\section*{Worked problem: step pull-in voltage of a damped gold switch}

\subsection*{Problem}

A rigid, perforated gold plate hangs on four gold beams above a fixed electrode. The plate is at rest and the beams are relaxed when, at time $t=0$, an ideal source steps the voltage from zero to $V$ and holds it. The step pull-in threshold $V_{\mathrm{th}}$ is the voltage above which the plate is drawn onto its contacts.

The switch has stiffness $k$, effective mass $m$, damping coefficient $b$ and natural angular frequency $\omega_0=\sqrt{k/m}$. Its quality factor is $Q=m\omega_0/b=10$. The following values are assumed parameters of a model switch, and the numerical results belong to that model:
\begin{itemize}
\item a square plate of side $L=100\,\mu\mathrm{m}$ with $N=100$ square holes of side $a=4\,\mu\mathrm{m}$;
\item an initial gap $g=3\,\mu\mathrm{m}$;
\item beams of length $\ell=150\,\mu\mathrm{m}$, width $w=5\,\mu\mathrm{m}$ and thickness $t_b=2\,\mu\mathrm{m}$;
\item an effective mass $m=3.0 \times 10^{-10}\,\mathrm{kg}$.
\end{itemize}
The room-temperature elastic constants of gold are $C_{11}=192.44\,\mathrm{GPa}$, $C_{12}=162.98\,\mathrm{GPa}$ and $C_{44}=42\,\mathrm{GPa}$ (compiled values listed by Blaschke).

Adopt these premises. The beams are linear, unstressed Euler--Bernoulli beams, clamped at the anchor and guided at the plate. Their gold is an untextured polycrystal described by the Hill average. The gap has permittivity $\varepsilon_0$, and the field is uniform under the metal and zero elsewhere. All damping, including that from gas flow through the holes, is represented by a force $-b\dot x$ with constant $b$, where $x$ is the travel toward the electrode. The contacts meet at a travel between $g/2$ and $g$.

\begin{enumerate}
\item Find the static pull-in voltage $V_s$ and the undamped step threshold $V_d$.
\item Derive the correction to the step threshold to first order in $1/Q$, and evaluate it.
\item Find the size of the next term, and decide whether steps of $18.6\,\mathrm{V}$ and $19.0\,\mathrm{V}$ close the switch.
\end{enumerate}

\subsection*{Solution}

\subsubsection*{Step 1: Mechanical and electrical parameters}

For cubic crystals the bulk modulus and the Voigt and Reuss shear moduli are
\begin{equation}
\begin{aligned}
B&=\frac{C_{11}+2C_{12}}{3}=172.8\,\mathrm{GPa},\\
G_V&=\frac{C_{11}-C_{12}+3C_{44}}{5}=31.1\,\mathrm{GPa},\\
G_R&=\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})}=24.1\,\mathrm{GPa}.
\end{aligned}
\end{equation}
The Hill average $G=(G_V+G_R)/2$ gives Young's modulus $E=9BG/(3B+G)=78.6\,\mathrm{GPa}$. Each clamped--guided beam has stiffness $12E(wt_b^3/12)/\ell^3$, so the four together give
\begin{equation}
k=\frac{4Ewt_b^3}{\ell^3}=3.728\,\mathrm{N/m}.
\end{equation}
It follows that $\omega_0/2\pi=17.7\,\mathrm{kHz}$ and $b=m\omega_0/Q=3.34 \times 10^{-6}\,\mathrm{N\,s/m}$. The metal area facing the electrode is $A=L^2-Na^2=8400\,\mu\mathrm{m}^2$.

\subsubsection*{Step 2: Motion and energy}

The capacitance is $C=\varepsilon_0A/(g-x)$, and the attractive force is $\tfrac12V^2\,dC/dx$. Newton's law reads
\begin{equation}
m\ddot x+b\dot x+kx=\frac{\varepsilon_0AV^2}{2(g-x)^2}.
\end{equation}
Introduce the dimensionless quantities
\begin{equation}
u=\frac{x}{g},\quad \tau=\omega_0t,\quad v=\frac{du}{d\tau},\quad
\delta=\frac1Q,\quad \lambda=\frac{\varepsilon_0AV^2}{2kg^3}.
\label{eq:scales}
\end{equation}
With a prime denoting $d/du$, the equation of motion becomes
\begin{equation}
\frac{dv}{d\tau}+\delta v=-U'(u),\qquad
U(u)=\frac{u^2}{2}-\frac{\lambda u}{1-u}.
\label{eq:motion}
\end{equation}
Multiplying by $v$ shows that the energy $v^2/2+U$, measured in units of $kg^2$, changes at the rate $-\delta v^2$. It starts at zero. During the first forward swing $v$ is a function of $u$, and $v^2\,d\tau=v\,du$, so
\begin{equation}
\frac{v^2}{2}+U(u)=-\delta\int_0^u v\,d\tilde u.
\label{eq:energy}
\end{equation}

\subsubsection*{Step 3: The barrier and the threshold condition}

Equilibria satisfy $\lambda=u(1-u)^2$. On $0<u<1$ the right side peaks at $u=1/3$ with the value $4/27$, which defines static pull-in. For smaller $\lambda$ there is a stable equilibrium below $1/3$ and a maximum of $U$ at a position $s>1/3$. This barrier is a saddle point in the $(u,v)$ plane. In terms of $s$,
\begin{equation}
\lambda=s(1-s)^2,\qquad U_s\equiv U(s)=s^2\left(s-\tfrac12\right),
\label{eq:barrier}
\end{equation}
and the potential factorises as
\begin{equation}
U_s-U(u)=\frac{(s-u)^2(u+2s-1)}{2(1-u)}.
\label{eq:factor}
\end{equation}

For $\lambda<1/8$ the value $U(1/2)=1/8-\lambda$ is positive, so the plate cannot reach the contacts. For $1/8\le\lambda<4/27$ the barrier lies at $s\le1/2$, between the starting point and the contacts. A plate that turns back before $s$ has less energy than $U_s$ and cannot cross later. A plate that passes $s$ is pulled on to the contacts. At threshold, therefore, the plate approaches $s$ with vanishing speed on its first swing, and Eq.~\eqref{eq:energy} gives
\begin{equation}
U_s=-\delta\int_0^s v\,du.
\label{eq:threshold}
\end{equation}

\subsubsection*{Step 4: The undamped threshold}

For $\delta=0$ the condition is $U_s=0$, so $s=1/2$ and $\lambda=1/8$. Equation~\eqref{eq:scales} converts this to a voltage:
\begin{equation}
\begin{aligned}
V_d&=\sqrt{\frac{kg^3}{4\varepsilon_0A}}\\
&=\sqrt{\frac{(3.728\,\mathrm{N/m})\,(3.0 \times 10^{-6}\,\mathrm{m})^3}
{4\,(8.854 \times 10^{-12}\,\mathrm{F/m})\,(8.40 \times 10^{-9}\,\mathrm{m}^2)}}
=18.39\,\mathrm{V}.
\end{aligned}
\end{equation}
The unit under the root is $\mathrm{N\,m/F}=\mathrm{V}^2$. The static value $\lambda=4/27$ gives $V_s=\sqrt{32/27}\,V_d=20.03\,\mathrm{V}$.

The undamped threshold path is the separatrix. From Eq.~\eqref{eq:factor} with $s=1/2$, its speed is
\begin{equation}
v_0(u)=\left(\tfrac12-u\right)\sqrt{\frac{u}{1-u}},\qquad 0\le u\le\tfrac12.
\end{equation}

\subsubsection*{Step 5: The first damping correction}

The threshold path lies on the stable manifold of the saddle. Because $U''(1/2)=-1$ at $\lambda=1/8$, the saddle is hyperbolic, and the stable manifold theorem makes this path depend smoothly on $\lambda$ and $\delta$. It crosses the axis $v=0$ transversally, since the initial acceleration is not zero. For $\delta=0$, Eq.~\eqref{eq:factor} puts the crossing at $u=1-2s$, which moves with $\lambda$ because $ds/d\lambda=-4$ at $s=1/2$. Requiring the crossing to stay at $u=0$ then gives, by the implicit function theorem, a smooth threshold
\begin{equation}
\lambda=\tfrac18+\lambda_1\delta+\lambda_2\delta^2+O(\delta^3).
\end{equation}

Since $U'(s)=0$, the barrier height changes as $dU_s/d\lambda=-s/(1-s)$. At $s=1/2$ this derivative is $-1$, and the second derivative is $-(1-s)^{-2}\,ds/d\lambda=16$. Hence
\begin{equation}
U_s=-\lambda_1\delta+\left(8\lambda_1^2-\lambda_2\right)\delta^2+O(\delta^3).
\label{eq:expand}
\end{equation}

The right side of Eq.~\eqref{eq:threshold} already carries a factor $\delta$, so to first order its integral is taken along the undamped separatrix. The substitution $u=(1-\cos\varphi)/2$ turns $v_0\,du$ into $\tfrac14\cos\varphi\,(1-\cos\varphi)\,d\varphi$, and
\begin{equation}
J(u)\equiv\int_0^u v_0\,d\tilde u=\frac{\sin\varphi}{4}-\frac{\varphi}{8}-\frac{\sin2\varphi}{16}.
\end{equation}
The saddle is at $\varphi=\pi/2$. Matching the terms of order $\delta$ gives
\begin{equation}
\lambda_1=J\!\left(\tfrac12\right)=\frac14\left(1-\frac{\pi}{4}\right).
\end{equation}
Because $\lambda$ is proportional to $V^2$, we have $V_{\mathrm{th}}/V_d=\sqrt{8\lambda}=1+4\lambda_1\delta+O(\delta^2)$. For a step from rest with constant $b$ and $Q\gg1$, the threshold is thus
\begin{equation}
\boxed{V_{\mathrm{th}}=V_d\left[1+\frac{1-\pi/4}{Q}+O\!\left(\frac{1}{Q^2}\right)\right].}
\label{eq:result}
\end{equation}
At $Q=10$ the first-order rise is $2.15\,\%$, or $\Delta V=0.395\,\mathrm{V}$, which gives
\begin{equation}
V_{\mathrm{th}}\approx 18.79\,\mathrm{V}.
\end{equation}

In physical units, the energy lost on the way to the barrier is, to first order,
\begin{equation}
W=b\,\omega_0g^2J\!\left(\tfrac12\right)=\frac{kg^2}{4Q}\left(1-\frac{\pi}{4}\right)=0.180\,\mathrm{pJ}.
\end{equation}
Over the travel $g/2$ the capacitance grows by $\varepsilon_0A/g$. The added voltage therefore does the extra work $\varepsilon_0AV_d\,\Delta V/g=0.180\,\mathrm{pJ}$ on the plate, to the same order, and this replaces the loss.

\subsubsection*{Step 6: The next term and the two voltage steps}

Write $v=v_0+\delta v_1+\dots$ in Eq.~\eqref{eq:energy}. The terms of order $\delta$ give
\begin{equation}
v_0v_1=\frac{\lambda_1u}{1-u}-J(u).
\end{equation}
The right side vanishes at $u=1/2$, so $v_1$ stays finite there. Since $v_0(1/2)=0$, the shift of the upper limit $s$ does not change the integral in Eq.~\eqref{eq:threshold} at order $\delta$. That integral is then $\lambda_1+\delta I_1+\dots$, where numerical quadrature gives
\begin{equation}
I_1=\int_0^{1/2}v_1\,du
=\int_0^{\pi/2}\frac{\lambda_1(1-\cos\varphi)-J\,(1+\cos\varphi)}{\cos\varphi}\,d\varphi
=-0.04827.
\end{equation}
Comparison with Eq.~\eqref{eq:expand} yields $\lambda_2=8\lambda_1^2+I_1$. Expanding $\sqrt{8\lambda}$ once more shows that the next term in the bracket of Eq.~\eqref{eq:result} is $c_2/Q^2$, with
\begin{equation}
c_2=4\lambda_2-8\lambda_1^2=-0.124.
\end{equation}
At $Q=10$ this term lowers the threshold by $22.8\,\mathrm{mV}$, or $5.8\,\%$ of the first correction, to $18.77\,\mathrm{V}$.

The first-order and second-order thresholds both lie between the two proposed steps. To this order, the $18.6\,\mathrm{V}$ step leaves the switch open although it exceeds $V_d=18.39\,\mathrm{V}$. The $19.0\,\mathrm{V}$ step closes the switch although it is below $V_s=20.03\,\mathrm{V}$.

The threshold falls toward $V_d$ as the damping weakens, and its first-order and second-order values merge, as the plot against $Q$ at fixed $k$, $g$ and $A$ shows. A step closes the switch where its horizontal line lies above the threshold curve. At $Q=10$ both curves pass between the two steps, but the $18.6\,\mathrm{V}$ step would suffice for a much more lightly damped switch, and the $19.0\,\mathrm{V}$ step would fail at the lowest $Q$ shown.

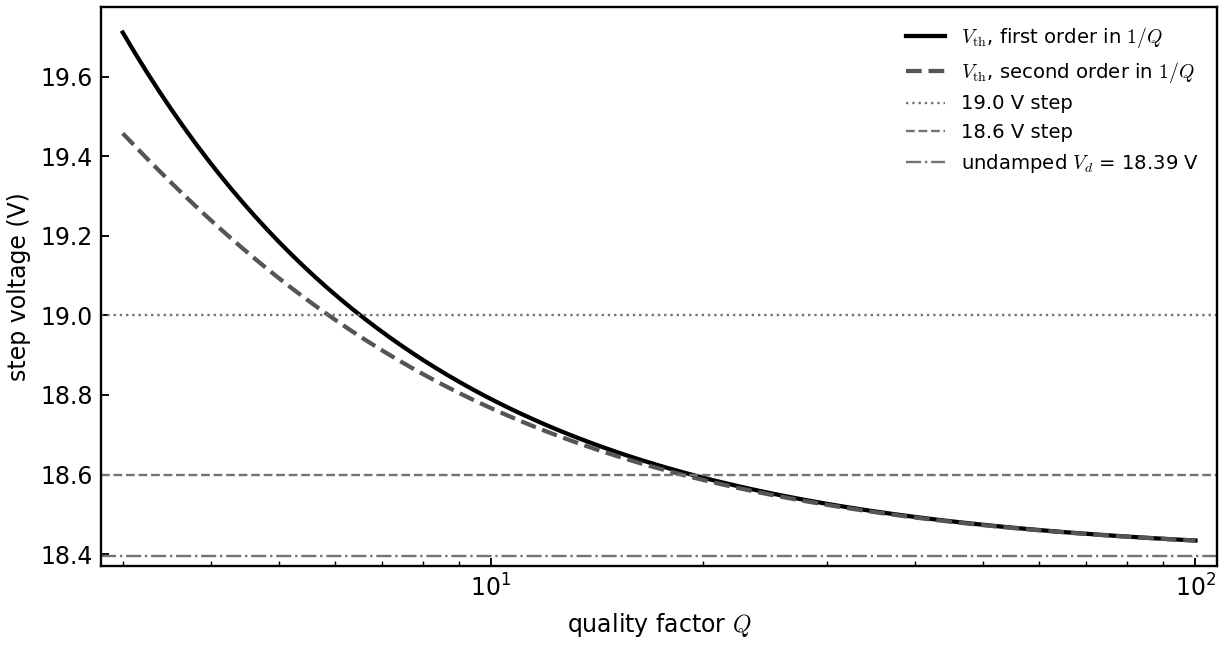

